\section*{Bayesian update of a qubit from an averaged detector current}

\textbf{Conventions.} A qubit has the basis states $|1\rangle,|2\rangle$ and the density matrix $\rho_{jk}$, with $\rho_{11}$ and $\rho_{22}$ nonzero. A detector carries the current $I(t')=I_j+\xi(t')$ if the qubit is in $|j\rangle$. The noise $\xi$ is Gaussian, stationary and white, has zero mean, and is the same for both states. Its one-sided spectral density is $S$, so that
\begin{equation}
\langle\xi(t')\xi(t'')\rangle=\tfrac{S}{2}\,\delta(t'-t'').
\label{eq:noise}
\end{equation}
Write $\Delta I=I_1-I_2$ and $I_0=(I_1+I_2)/2$. The record is the average $\bar I=t^{-1}\int_0^t I(t')\,dt'$. Primes on $\rho$ mark the state after the record.

\subsection*{Problem 1. Statistics of the record}
Find the probability density $P_j(\bar I)$ for a qubit in $|j\rangle$. Obtain the variance from noise with a short correlation time $\tau_c$, then let $\tau_c\to0$.

\textbf{Solution.} Take the correlation function $C(\tau)=(S/4\tau_c)\,e^{-|\tau|/\tau_c}$. Its integral over all $\tau$ is $S/2$, so it tends to (\ref{eq:noise}). The variance of the average is
\begin{equation}
\frac{2}{t^2}\int_0^t (t-\tau)\,C(\tau)\,d\tau
=\frac{S}{2t^2}\left[t-\tau_c\left(1-e^{-t/\tau_c}\right)\right]
\;\longrightarrow\;\frac{S}{2t}.
\end{equation}
A linear functional of Gaussian noise is Gaussian. Hence
\begin{equation}
P_j(\bar I)=\sqrt{\frac{t}{\pi S}}\;\exp\!\left[-\frac{(\bar I-I_j)^2\,t}{S}\right].
\label{eq:gauss}
\end{equation}

\subsection*{Problem 2. Action of a record on the density matrix}
The total Hamiltonian commutes with $|1\rangle\langle1|$. Qubit and detector start in the product state $\rho\otimes\sigma$, where the detector space includes every environment that couples to the qubit. Find the qubit state after the record $\bar I$, and bound its off-diagonal element.

\textbf{Solution.} The joint evolution is $U=\sum_j|j\rangle\langle j|\otimes U_j$. Reading the record is described by positive operators $E(\bar I)$ on the detector space, with $\int E\,d\bar I=1$. Tracing out the detector gives the unnormalised elements
\begin{equation}
\tilde\rho_{jk}=\rho_{jk}\,\mathrm{Tr}\!\left[E(\bar I)\,U_j\sigma U_k^\dagger\right].
\label{eq:map}
\end{equation}
For $j=k$ the trace is the probability density of the record in state $|j\rangle$, which is $P_j(\bar I)$. Call the trace for $j=1$, $k=2$ $c(\bar I)$. Normalisation divides by $P=\rho_{11}P_1+\rho_{22}P_2$:
\begin{equation}
\rho_{jj}'=\frac{\rho_{jj}P_j}{P},\qquad \rho_{12}'=\frac{\rho_{12}\,c}{P}.
\label{eq:bayes}
\end{equation}
The first relation is Bayes' rule. For the second, set $A_j=\sqrt{E}\,U_j\sqrt{\sigma}$. Then $c=\mathrm{Tr}[A_2^\dagger A_1]$ and $P_j=\mathrm{Tr}[A_j^\dagger A_j]$, and the Cauchy--Schwarz inequality yields
\begin{equation}
|c(\bar I)|\le\sqrt{P_1(\bar I)P_2(\bar I)}.
\label{eq:cs}
\end{equation}

\subsection*{Problem 3. Update of the populations}
Find the factor by which the record multiplies the odds $\rho_{11}/\rho_{22}$. Find the mean and variance of its logarithm for a qubit in $|1\rangle$.

\textbf{Solution.} By (\ref{eq:bayes}) the factor is $P_1/P_2$. In the exponent,
\begin{equation}
(\bar I-I_2)^2-(\bar I-I_1)^2=2\,\Delta I\,(\bar I-I_0),
\end{equation}
so that
\begin{equation}
\frac{\rho_{11}'}{\rho_{22}'}=\frac{\rho_{11}}{\rho_{22}}\,e^{\Lambda},\qquad
\Lambda=\Delta I\,(\bar I-I_0)\,\frac{2t}{S}.
\label{eq:odds}
\end{equation}
In $|1\rangle$ the mean of $\bar I-I_0$ is $\Delta I/2$ and its variance is $S/2t$. Therefore $\Lambda$ has mean $(\Delta I)^2t/S$ and variance $2(\Delta I)^2t/S$. The ratio of mean to standard deviation grows as $\sqrt t$.

\subsection*{Problem 4. Least dephasing of the ensemble}
If the records are discarded, the coherence falls as $|\int c\,d\bar I|=e^{-\Gamma t}$. Find the lower bound on $\Gamma$.

\textbf{Solution.} With (\ref{eq:cs}),
\begin{equation}
e^{-\Gamma t}=\left|\int c\,d\bar I\right|\le\int|c|\,d\bar I\le\int\sqrt{P_1P_2}\,d\bar I.
\label{eq:chain}
\end{equation}
Since $(\bar I-I_1)^2+(\bar I-I_2)^2=2(\bar I-I_0)^2+(\Delta I)^2/2$,
\begin{equation}
\sqrt{P_1P_2}=e^{-\Gamma_m t}\sqrt{\frac{t}{\pi S}}\;e^{-(\bar I-I_0)^2t/S},
\qquad \Gamma_m=\frac{(\Delta I)^2}{4S}.
\label{eq:overlap}
\end{equation}
The Gaussian integrates to 1, so $\Gamma\ge\Gamma_m$. A detector with $\Gamma=\Gamma_m$ is called ideal.

\subsection*{Problem 5. Coherence when the record is known}
(a) Find $c(\bar I)$ for an ideal detector. (b) For a detector with
\begin{equation}
c(\bar I)=\sqrt{P_1P_2}\;e^{-\gamma t}e^{-i\varphi},
\label{eq:premise}
\end{equation}
where $\gamma$ and $\varphi$ do not depend on $\bar I$, find the evolution of $r=|\rho_{12}|/\sqrt{\rho_{11}\rho_{22}}$ and the value of $\gamma$. (c) Express the purity by $r$.

\textbf{Solution.} (a) For $\Gamma=\Gamma_m$ both inequalities in (\ref{eq:chain}) are equalities. The second forces $|c|=\sqrt{P_1P_2}$ for almost every record. The first forces one common phase. This is (\ref{eq:premise}) with $\gamma=0$.

(b) Inserting (\ref{eq:premise}) in (\ref{eq:bayes}), the factors $P$ and $\sqrt{P_1P_2}$ cancel:
\begin{equation}
\frac{|\rho_{12}'|}{\sqrt{\rho_{11}'\rho_{22}'}}
=\frac{|\rho_{12}|}{\sqrt{\rho_{11}\rho_{22}}}\;e^{-\gamma t}.
\label{eq:coh}
\end{equation}
Integrating (\ref{eq:premise}) over $\bar I$ gives $e^{-\Gamma t}=e^{-(\gamma+\Gamma_m)t}$, hence
\begin{equation}
\gamma=\Gamma-\frac{(\Delta I)^2}{4S}.
\label{eq:gamma}
\end{equation}

(c) From $\rho_{11}+\rho_{22}=1$,
\begin{equation}
\mathrm{Tr}\,\rho^2=1-2\rho_{11}\rho_{22}\,(1-r^2).
\label{eq:purity}
\end{equation}
An ideal detector leaves $r$ unchanged, so a pure state stays pure for each record, although its populations change.

\subsection*{Problem 6. Two origins of excess dephasing}
Show that (\ref{eq:premise}) holds for an ideal detector supplemented by (a) an environment that is independent of the detector and is not read, or (b) independent white Gaussian noise added to the output current.

\textbf{Solution.} (a) Let $\sigma$ and $U_j$ factor into detector and environment parts, and let $E$ act on the detector part. The trace in (\ref{eq:map}) then factors. The environment contributes $\mathrm{Tr}[U_1^{e}\sigma^{e}U_2^{e\dagger}]$, which does not contain $\bar I$. If its modulus is $e^{-\gamma t}$, this is (\ref{eq:premise}).

(b) Let the ideal detector have noise $S_0$ and the added noise $S_a$, with $S=S_0+S_a$. The added noise convolves $c$ with a Gaussian of variance $S_a/2t$. By (\ref{eq:overlap}) the ideal $c$ is a Gaussian of variance $S_0/2t$ times $e^{-(\Delta I)^2t/4S_0}$. The variances add, and comparison with (\ref{eq:overlap}) at the total noise $S$ gives
\begin{equation}
|c|=\sqrt{P_1P_2}\;\exp\!\left[-\frac{(\Delta I)^2}{4}\left(\frac1{S_0}-\frac1S\right)t\right].
\end{equation}
The added noise leaves $\Gamma=(\Delta I)^2/4S_0$ unchanged. The exponent is $-\gamma t$ with $\gamma$ from (\ref{eq:gamma}). Here the excess dephasing is information lost between detector and reader.

\subsection*{Problem 7. A phase that depends on the record}
Let $c$ in (\ref{eq:premise}) carry the further factor $e^{iK(\bar I-I_0)t}$ with real $K$. What changes?

\textbf{Solution.} The modulus of $c$ is unchanged, so (\ref{eq:odds}) and (\ref{eq:coh}) stand. The ensemble average acquires the factor
\begin{equation}
\sqrt{\frac{t}{\pi S}}\int e^{-x^2t/S}\,e^{iKxt}\,dx=e^{-K^2St/4},
\end{equation}
and (\ref{eq:gamma}) is replaced by
\begin{equation}
\gamma=\Gamma-\frac{(\Delta I)^2}{4S}-\frac{K^2S}{4}.
\end{equation}
Equation (\ref{eq:gamma}) thus rests on $K=0$, which is assumed from here on.

\subsection*{Problem 8. Successive records}
Two intervals $t_a,t_b$ give the averages $\bar I_a,\bar I_b$. The detector starts each interval afresh in the same state. (a) Combine the updates. (b) Which second record restores the initial populations? (c) Write the update as a differential equation for a smooth record $I(t)$.

\textbf{Solution.} (a) The exponents in (\ref{eq:odds}) add:
\begin{equation}
\Lambda_a+\Lambda_b=\frac{2\Delta I}{S}\left[t_a(\bar I_a-I_0)+t_b(\bar I_b-I_0)\right].
\label{eq:add}
\end{equation}
The bracket equals $(t_a+t_b)(\bar I-I_0)$ with $\bar I$ the average over both intervals. The coherence factors multiply to $e^{-\gamma(t_a+t_b)}$. Two steps therefore agree with one long step.

(b) The sum (\ref{eq:add}) vanishes if $t_b(\bar I_b-I_0)=-t_a(\bar I_a-I_0)$. The populations then return to their initial values, and $r$ is reduced by $e^{-\gamma(t_a+t_b)}$. For $\gamma=0$ the magnitude of the coherence returns too.

(c) For a short step the log-odds change at the rate $\kappa=2\Delta I\,(I-I_0)/S$. Since $d\ln(\rho_{11}/\rho_{22})=d\rho_{11}/(\rho_{11}\rho_{22})$,
\begin{equation}
\dot\rho_{11}=\kappa\,\rho_{11}\rho_{22},\qquad
\frac{d|\rho_{12}|}{dt}=-\gamma|\rho_{12}|-\frac{\kappa}{2}(\rho_{11}-\rho_{22})|\rho_{12}|.
\end{equation}
The second equation follows by differentiating $|\rho_{12}|=r\sqrt{\rho_{11}\rho_{22}}$ with $\dot r=-\gamma r$. Ordinary calculus applies because the record is smooth.

\subsection*{Problem 9. Error of a decision}
Let $\Delta I>0$. State 1 is declared if $\bar I>I_0$, and state 2 otherwise. Find the error probability and relate it to $\Gamma_m$.

\textbf{Solution.} For a qubit in $|1\rangle$ an error means $\bar I<I_0$. With $x=\bar I-I_0$,
\begin{equation}
p_e=\sqrt{\frac{t}{\pi S}}\int_{-\infty}^{0}e^{-(x-\Delta I/2)^2t/S}\,dx
=\tfrac12\,\mathrm{erfc}\!\left(\frac{\Delta I}{2}\sqrt{\frac tS}\right)
=\tfrac12\,\mathrm{erfc}\sqrt{\Gamma_m t}.
\label{eq:error}
\end{equation}
By symmetry $|2\rangle$ has the same error. A prescribed $p_e$ fixes $\Gamma_m t$, and with it the least dephasing exponent of the ensemble.

\subsection*{Problem 10. Current signal of a phosphorus donor in silicon}
The electron spin of a P donor is converted to charge by a transfer that is assumed coherent and complete. Spin down stays on the donor, and spin up moves to a nearby dot:
\begin{equation}
\alpha|{\downarrow},\mathrm{donor}\rangle+\beta|{\uparrow},\mathrm{donor}\rangle
\;\to\;\alpha|{\downarrow},\mathrm{donor}\rangle+\beta|{\uparrow},\mathrm{dot}\rangle .
\end{equation}
The two final states are $|1\rangle$ and $|2\rangle$. Tunnelling is then switched off. A charge sensor lies at the assumed distances $r_1=50$ nm from the donor and $r_2=30$ nm from the dot. Its current is linear in the local electrostatic potential, with the assumed slope $G=100$ nA/V. Its assumed noise is $S=0.01$ pA$^2\,$s. Find $\Delta I$ and $\Gamma_m$.

\textbf{Solution.} With tunnelling off, spin flips neglected and a sensor that responds to charge, the Hamiltonian is diagonal in $|1\rangle,|2\rangle$, as Problem 2 requires. The model treats the electron as a point charge in unbounded silicon with relative permittivity $\varepsilon=11.7$ (compiled value at 300 K, Ioffe Institute). The donor ion contributes equally in both states and cancels. The electron has charge $-e$, so
\begin{equation}
\Delta I=G(\phi_1-\phi_2)=\frac{G\,e}{4\pi\varepsilon_0\varepsilon}\left(\frac1{r_2}-\frac1{r_1}\right).
\end{equation}
The potential difference is $1.64$ mV. It gives $\Delta I=164$ pA and $\Gamma_m=6.73 \times 10^{5}$ s$^{-1}$. These are values of the model.

\subsection*{Problem 11. Update of the converted donor spin}
The sensor of Problem 10 has the assumed midpoint current $I_0=1000$ pA and dephases the ensemble at the assumed rate $\Gamma=10^{6}$ s$^{-1}$, in the form (\ref{eq:premise}). Before the measurement the state is pure with $\rho_{11}=0.4$. A record of length $t=1000$ ns gives $\bar I=1040$ pA. (a) Find the new state. (b) Compare its coherence with that of the unread ensemble. (c) A second record of equal length gives $960$ pA. Find the state after it. (d) What record length gives a decision error of $0.01$?

\textbf{Solution.} (a) Equation (\ref{eq:odds}) gives $\Lambda=1.31$, so the odds are multiplied by $3.72$. With $\rho_{22}=1-\rho_{11}$,
\begin{equation}
\rho_{11}'=\frac{\rho_{11}e^\Lambda}{\rho_{11}e^\Lambda+\rho_{22}}=0.712.
\end{equation}
Equation (\ref{eq:gamma}) gives $\gamma=3.27 \times 10^{5}$ s$^{-1}$, which is positive. The initial state has $r=1$, so
\begin{equation}
|\rho_{12}'|=\sqrt{\rho_{11}'\rho_{22}'}\;e^{-\gamma t}=0.326.
\end{equation}
By (\ref{eq:purity}) the purity is $0.803$.

(b) Without the record, $\rho_{11}$ remains $0.4$ and the coherence is $\sqrt{\rho_{11}\rho_{22}}\,e^{-\Gamma t}=0.180$. This is smaller than the value in (a).

The coherence left by a known record is compared with that of the unread ensemble, as a function of $\bar I$ for $\rho_{11}=0.4$ before the measurement, $t=1000$ ns, $\Gamma=10^{6}$ s$^{-1}$, and $\Delta I$ and $S$ from Problem 10. The known record leaves the larger coherence when $\bar I$ is near $I_0=1000$ pA, as in (a). Far from $I_0$ on either side its coherence drops below the ensemble value, because one of the two populations becomes small.

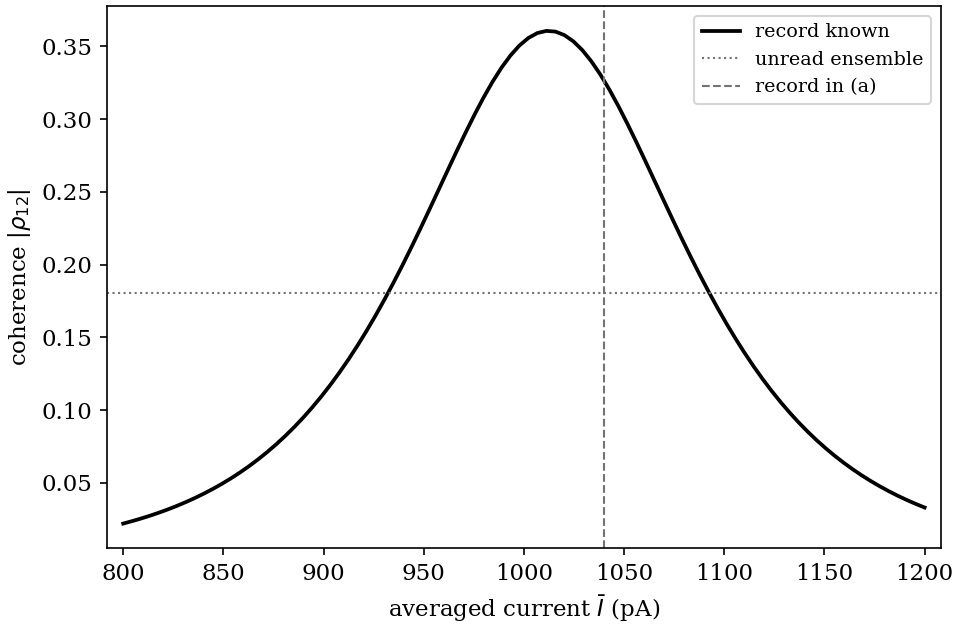

(c) The two deviations from $I_0$ are equal and opposite. By Problem 8 the population returns to $\rho_{11}=0.400$. The coherence is $\sqrt{\rho_{11}\rho_{22}}\,e^{-2\gamma t}=0.255$, against $0.490$ before the first record. The loss comes from $\gamma$ alone.

(d) Solving (\ref{eq:error}) for $\Gamma_m t$ gives $\Gamma_m t=2.71$, hence $t=4020$ ns.